# Jost function from the phase shift: the lost bound-state factor

The s-wave Jost function is fixed by the phase shift together with the bound-state energies. The attempt in Section 2 leaves out the bound states and is **wrong**.

## 1. Conventions and data

An s wave of mass $\mu$ and energy $E=\hbar^2k^2/2\mu$ obeys

$$-u''+U(r)\,u=k^2u,\qquad U=2\mu V/\hbar^2. \tag{1}$$

The Jost solution $f(k,r)$ behaves as $e^{ikr}$ for $r\to\infty$. The Jost function is $F(k)=f(k,0)$.

**Premises:** $U$ is real, $\int_0^\infty r|U|\,dr<\infty$, and $F(0)\ne0$. Under these premises the theorems of Jost theory give:

- (J1) $F$ is analytic for $\operatorname{Im}k>0$, continuous for $\operatorname{Im}k\ge0$, and continuously differentiable at real $k\neq0$. It tends to 1 as $|k|\to\infty$ in the closed upper half-plane.
- (J2) $F(-k^*)=F(k)^*$, and $F$ has no real zero.
- (J3) The zeros in the upper half-plane are simple and lie at $k=i\kappa_j$, $j=1,\dots,n$. There is one for each bound state, with binding energy $B_j=\hbar^2\kappa_j^2/2\mu$.

For $k>0$ write $F=|F|e^{-i\delta}$, with $\delta$ continuous and $\delta(\infty)=0$. Levinson's theorem then reads $\delta(0)=n\pi$. The regular solution, with $\varphi(0)=0$ and $\varphi'(0)=1$, is

$$\varphi=\frac{F(-k)f(k,r)-F(k)f(-k,r)}{2ik}\;\to\;\frac{|F|}{k}\sin(kr+\delta)\quad(r\to\infty). \tag{2}$$

So $\delta$ is the phase shift. A scattering state of unit incident amplitude has the s-wave part $e^{i\delta}\varphi/(|F|r)$, and its higher partial waves vanish at the origin. Its density at the origin, the contact factor, is

$$\eta=|\psi(0)|^2=|F(k)|^{-2}. \tag{3}$$

**Model.** An electron in one isotropic parabolic band of Ge moves in the Hulthén potential of a screened donor:

$$V(r)=-\frac{e^2}{4\pi\varepsilon\varepsilon_0a}\,\frac{1}{e^{r/a}-1},\qquad U=-\frac{g/a^2}{e^{r/a}-1},\qquad g=\frac{2a}{a_B},\qquad a_B=\frac{4\pi\varepsilon\varepsilon_0\hbar^2}{\mu e^2}.$$

The static dielectric constant is $\varepsilon$ = 16.2 (compiled value, Ioffe Institute). The mass $\mu$ = 0.2 $m_e$ and the screening length $a$ = 5 nm are assumed, so all numbers below belong to the model. They give $a_B$ = 4.29 nm and $g$ = 2.33.

**Direct solution.** Put $x=2ka$ and $f=e^{ikr}\sum_{m\ge0}c_me^{-mr/a}$ with $c_0=1$. Equation (1) becomes

$$m(m-ix)\,c_m=-g\,S_{m-1},\qquad S_m=c_0+\dots+c_m.$$

Hence $S_m=S_{m-1}\,[1-g/(m(m-ix))]$. Since $F=S_\infty$,

$$F=\prod_{m=1}^\infty\frac{x-ib_m}{x+im}=\frac{\Gamma(1-ix)}{\Gamma(1-\frac{ix}{2}+w)\,\Gamma(1-\frac{ix}{2}-w)},\qquad b_m=\frac gm-m,\quad w=\sqrt{g-\frac{x^2}{4}}. \tag{4}$$

Each $m$ with $m^2<g$ gives a bound state with $\kappa_m=b_m/2a$. Here $1<g<4$, so $n=1$, with $\kappa$ = 0.133 nm$^{-1}$ and $B$ = 3.38 meV. The phase of (4) gives

$$\delta=\sum_{m=1}^\infty\left[\arctan\frac mx+\arctan\frac{b_m}{x}\right]. \tag{5}$$

Each term vanishes as $x\to\infty$ and, for $m^2>g$, lies between 0 and $g/[2(m^2-g)]$. Therefore $\delta(\infty)=0$. As $x\to0$ a term tends to $\pi$ if $b_m>0$ and to 0 if $b_m<0$, and $\delta=n\pi+O(x)$.

**Problem.** Given the phase shift (5) and the energy $B$, recover $F$ and $\eta$. Equation (4) is kept as the check.

## 2. The attempt (wrong)

**Step 1.** $F$ is analytic in the upper half-plane and tends to 1. "Therefore" $L=\ln F$ is analytic there and tends to 0.

**Step 2.** Close the contour with a large semicircle, which contributes nothing in the limit because $L\to0$. Integrals over the real axis are symmetric limits. For $\operatorname{Im}k>0$, Cauchy's theorem gives

$$L(k)=\frac1{2\pi i}\int_{-\infty}^{\infty}\frac{L(k')\,dk'}{k'-k},\qquad 0=\frac1{2\pi i}\int_{-\infty}^{\infty}\frac{L(k')\,dk'}{k'-k^*}.$$

Add the complex conjugate of the second equation to the first. For $\operatorname{Im}L$ odd on the real axis, fold the integral onto $k'>0$:

$$L(k)=\frac1\pi\int_{-\infty}^{\infty}\frac{\operatorname{Im}L(k')}{k'-k}\,dk'=\frac2\pi\int_0^\infty\frac{k'\operatorname{Im}L(k')}{k'^2-k^2}\,dk'. \tag{6}$$

**Step 3.** Insert $\operatorname{Im}L=-\delta$ for $k'>0$, continued as an odd function by (J2). The claimed Jost function is

$$F_w(k)=\exp\left[-\frac2\pi\int_0^\infty\frac{k'\delta(k')}{k'^2-k^2}\,dk'\right]. \tag{7}$$

**Step 4.** Let $k$ approach the positive real axis from above, so that the denominator becomes $k'^2-k^2-i0$. By the Sokhotski–Plemelj formula the integral equals its principal value plus $i\pi\delta(k)/2$:

$$F_w=e^{-i\delta(k)}\,e^{-2J(k)/\pi},\qquad J(k)=\mathrm{P}\!\int_0^\infty\frac{k'\delta(k')}{k'^2-k^2}\,dk'. \tag{8}$$

**Wrong answer.** The contact factor would be $\eta_w=e^{4J/\pi}$, whatever the value of $B$. Quadrature with the phase shift (5) at $E$ = 1 meV gives $\eta_w$ = 317.

## 3. The symptom

The phase of $F_w$ is $-\delta$ by construction, so it cannot reveal the error. Test the modulus and the zeros.

**Threshold.** Split $J$ at a fixed $K>k$ and use $\delta=n\pi+O(k')$. The constant part gives

$$n\pi\;\mathrm{P}\!\int_0^K\frac{k'\,dk'}{k'^2-k^2}=\frac{n\pi}{2}\ln\frac{K^2-k^2}{k^2}.$$

The rest stays bounded as $k\to0$. Thus $J=-n\pi\ln k+O(1)$, and

$$|F_w|\propto k^{2n},\qquad \eta_w\propto E^{-2n}\qquad(k\to0). \tag{9}$$

For $n\ge1$ this gives $F_w(0)=0$, against the premise $F(0)\neq0$. In the model, (4) and Euler's product for the sine give

$$F(0)=\prod_{m=1}^\infty\left(1-\frac g{m^2}\right)=\frac{\sin\pi\sqrt g}{\pi\sqrt g}.$$

This equals −0.208. The contact factor therefore tends to the finite value 23.2, while $\eta_w$ diverges as $E^{-2}$.

**Spectral weight.** By (2), the continuum states $\varphi$ enter the completeness relation with the weight

$$d\rho=\frac2\pi\,\frac{k^2\,dk}{|F(k)|^2}. \tag{10}$$

By (J1) and (J2) it is integrable at $k=0$. With $F_w$ it behaves as $k^{2-4n}dk$, which is not integrable for $n\ge1$.

**Missing zero.** An exponential has no zeros. At $k=i\kappa$, where $F$ vanishes, (7) gives $F_w$ = 0.0857. So $F_w$ describes no bound state, although it was built from a phase shift with $\delta(0)=\pi$.

## 4. The faulty line

The fault is in **Step 1**. An analytic function has an analytic logarithm on the half-plane if and only if it has no zero there. By (J3), $F$ has $n$ zeros. Near each one,

$$\ln F=\ln(k-i\kappa_j)+\text{analytic terms}.$$

This is a branch point: $\ln F$ changes by $2\pi i$ on a circuit around it. The contour of Step 2 encloses all $n$ branch points, so Cauchy's theorem does not apply.

The same fault shows in Step 3. The odd continuation of $\delta$ jumps by $2n\pi$ at $k=0$, whereas a logarithm continuous on the closed half-plane has no jump. For $n=0$ there is neither branch point nor jump, and (7) is correct.

## 5. The mended derivation

**Remove the zeros.** Define

$$\tilde F(k)=F(k)\prod_{j=1}^n\frac{k+i\kappa_j}{k-i\kappa_j}. \tag{11}$$

Each new pole cancels a simple zero of $F$, and the new zeros lie in the lower half-plane. So $\tilde F$ is analytic for $\operatorname{Im}k>0$, has no zero for $\operatorname{Im}k\ge0$, and tends to 1. Step 1 now holds for $\tilde L=\ln\tilde F$.

**Find the phase.** For real $k>0$ each factor in (11) equals $\exp[2i\arctan(\kappa_j/k)]$. Hence

$$\operatorname{Im}\tilde L(k)=-\delta(k)+2\sum_j\arctan\frac{\kappa_j}{k}. \tag{12}$$

By (J2), $\tilde L(-k^*)^*$ is also an analytic logarithm of $\tilde F(k)$ that vanishes at infinity, so it equals $\tilde L(k)$. Thus $\operatorname{Im}\tilde L$ is odd on the real axis. Being continuous, it vanishes at $k=0$. Equation (12) then gives $\delta(0)=n\pi$, which is Levinson's theorem.

**Apply (6) to $\tilde L$.** The term $-\delta$ yields $\ln F_w$. Each arctangent yields a term which, at $k=iq$ with $q>0$, is

$$A(\kappa)=\frac4\pi\int_0^\infty\frac{k'\arctan(\kappa/k')}{k'^2+q^2}\,dk'.$$

Differentiate with respect to $\kappa$:

$$\frac{dA}{d\kappa}=\frac4\pi\int_0^\infty\frac{k'^2\,dk'}{(k'^2+\kappa^2)(k'^2+q^2)}=\frac{2}{\kappa+q}.$$

With $A(0)=0$ this gives $A=2\ln(1+\kappa/q)$. Continuing analytically with $q=-ik$, we get $e^A=(1+i\kappa/k)^2$ throughout the upper half-plane. Therefore

$$\tilde F(k)=F_w(k)\prod_j\frac{(k+i\kappa_j)^2}{k^2}.$$

**Restore the zeros.** Undo (11) and use $(k+i\kappa_j)(k-i\kappa_j)=k^2+\kappa_j^2$:

$$\boxed{F(k)=\prod_{j=1}^n\left(1+\frac{\kappa_j^2}{k^2}\right)\exp\left[-\frac2\pi\int_0^\infty\frac{k'\,\delta(k')\,dk'}{k'^2-k^2-i0}\right]} \tag{13}$$

This holds for $k>0$ under the premises of Section 1, with $\delta(\infty)=0$ and $\delta(0)=n\pi$. For $\operatorname{Im}k>0$ it holds without the $i0$.

The product removes all three symptoms. It vanishes at each $k=i\kappa_j$. Its pole of order $2n$ at $k=0$ cancels the zero in (9), which also makes the weight (10) integrable. It is positive for real $k$, so the phase remains $-\delta$.

## 6. Size of the error

Since $\kappa_j^2/k^2=B_j/E$, equations (3), (8) and (13) give

$$\eta=e^{4J/\pi}\prod_j\left(1+\frac{B_j}{E}\right)^{-2},\qquad \frac{\eta_w}{\eta}=\prod_j\left(1+\frac{B_j}{E}\right)^2. \tag{14}$$

For an independent value, take the modulus of (4). Choose $\alpha$ and $\beta$ with $\alpha+\beta=x$ and $\alpha\beta=g$. Then

$$x^2+b_m^2=m^2\left(1+\frac{\alpha^2}{m^2}\right)\left(1+\frac{\beta^2}{m^2}\right).$$

Using $\prod_m(1+z^2/m^2)=\sinh(\pi z)/(\pi z)$ for $z=\alpha$, $\beta$ and $x$,

$$\eta=\frac{2\pi g\,\sinh\pi x}{x\left[\cosh\pi x-\cos\left(\pi\sqrt{4g-x^2}\right)\right]}. \tag{15}$$

For the model donor, with $J$ found by quadrature:

| $E$ (meV) | $\delta$ (rad) | $\eta_w$, wrong | $\eta$, mended (14) | $\eta$, direct (15) | $\eta_w/\eta$ |
|---|---|---|---|---|---|
| 0.1 | 2.95 | 2.69 × 10⁴ | 22.2 | 22.2 | 1210 |
| 1 | 2.54 | 317 | 16.5 | 16.5 | 19.2 |
| 3 | 2.15 | 51.3 | 11.3 | 11.3 | 4.53 |
| 10 | 1.65 | 11.5 | 6.41 | 6.41 | 1.79 |

The mended and direct values agree. By (14) the attempt overestimates $\eta$ at every energy. The factor is 4 at $E=B$ and exceeds 2 for all $E<B/(\sqrt2-1)$, that is, below 8.17 meV. For $E\gg B$ the relative error falls as $2B/E$.

**Dropping the principal value instead (also wrong).** Keep the product in (13), but retain just the pole term $i\pi\delta/2$ of the integral. This sets $J=0$ and gives $\eta_d=(1+B/E)^{-2}$. The phase is again correct, but $\eta_d$ vanishes as $E^2$ at threshold instead of tending to 23.2. At 1 meV it gives 0.0520 in place of 16.5. By (14), $\eta=\eta_w\eta_d$: the finite threshold value needs both factors.

At which energies does each omission matter? The plot compares $\eta_w$ and $\eta_d$ with the direct result (15) for the model donor ($g$ = 2.33, $B$ = 3.38 meV), and the points are the mended values (14) from the table. Well below $E=B$ the true $\eta$ levels off at 23.2 while $\eta_w$ diverges as $E^{-2}$ and $\eta_d$ vanishes as $E^2$; well above it $\eta_w$ joins the true curve, whereas $\eta_d$ stays below 1 and is still too small.

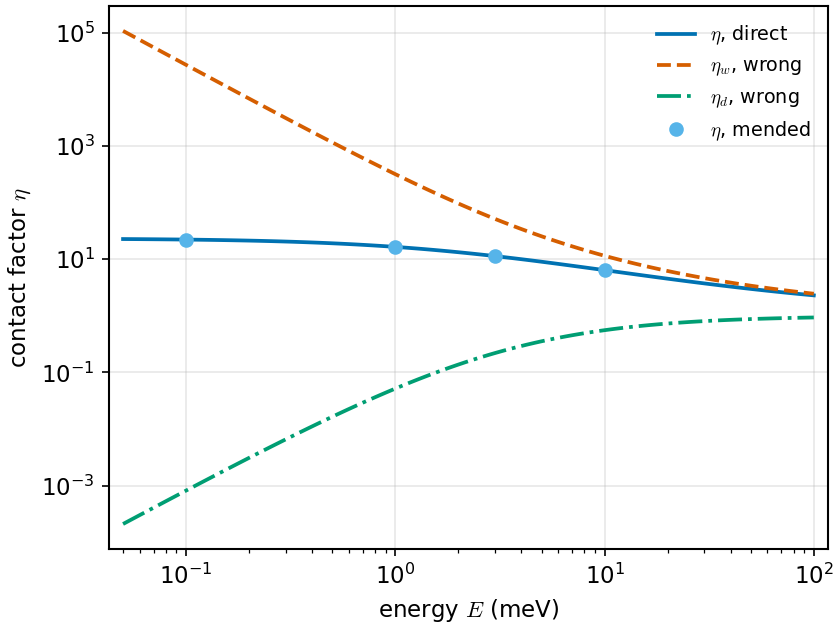

## 7. What the data fix

Define the normalisation constants

$$C_j=\left[\int_0^\infty\varphi(i\kappa_j,r)^2\,dr\right]^{-1}.$$

By the Gelfand–Levitan theorem, a potential obeying the premises of Section 1 is determined uniquely by the weight (10), the $\kappa_j$ and the $C_j$. Equation (13) supplies the weight from $\delta$ and the $\kappa_j$. For $n=0$ the phase shift therefore fixes the potential uniquely.

For $n\ge1$ the $C_j$ remain free. To see this, let $u_j$ be a real normalised bound state, take $\lambda>-1$, and define

$$D=1+\lambda\int_0^r u_j^2\,dr',\qquad W=\int_0^r u_j\varphi\,dr',$$

$$U_\lambda=U-2(\ln D)'',\qquad \varphi_\lambda=\varphi-\frac{\lambda u_jW}{D}. \tag{16}$$

Substitution in (1), with $(k^2+\kappa_j^2)W=u_j'\varphi-u_j\varphi'$, shows that $\varphi_\lambda$ is the regular solution for $U_\lambda$. For real $k$, $W$ is bounded and $u_j\to0$, so $\varphi_\lambda-\varphi\to0$ at large $r$. By (2), $F$ is unchanged, and with it $\delta$ and all the $B_j$.

Next integrate the identity $\varphi_\lambda^2=\varphi^2-(\lambda W^2/D)'$ over $r$ at each bound-state energy. For the other bound states $W(\infty)=0$ by orthogonality, so their constants stay the same. For state $j$, $W(\infty)^2=1/C_j$ and $D(\infty)=1+\lambda$, so $C_j$ becomes $(1+\lambda)C_j$. Each constant can thus be given any positive value independently.

The model donor has

$$u_1=\sqrt{\frac{g(g^2-1)}{2a}}\;e^{-\kappa r}\left(1-e^{-r/a}\right).$$

With $\lambda$ = 1, equation (16) moves the potential at $r=a$ from −10.3 meV to −6.81 meV, with the same $\delta$, $B$ and $\eta$. The phase shift and the $n$ binding energies fix $F$ completely, and they fix the potential up to $n$ normalisation constants.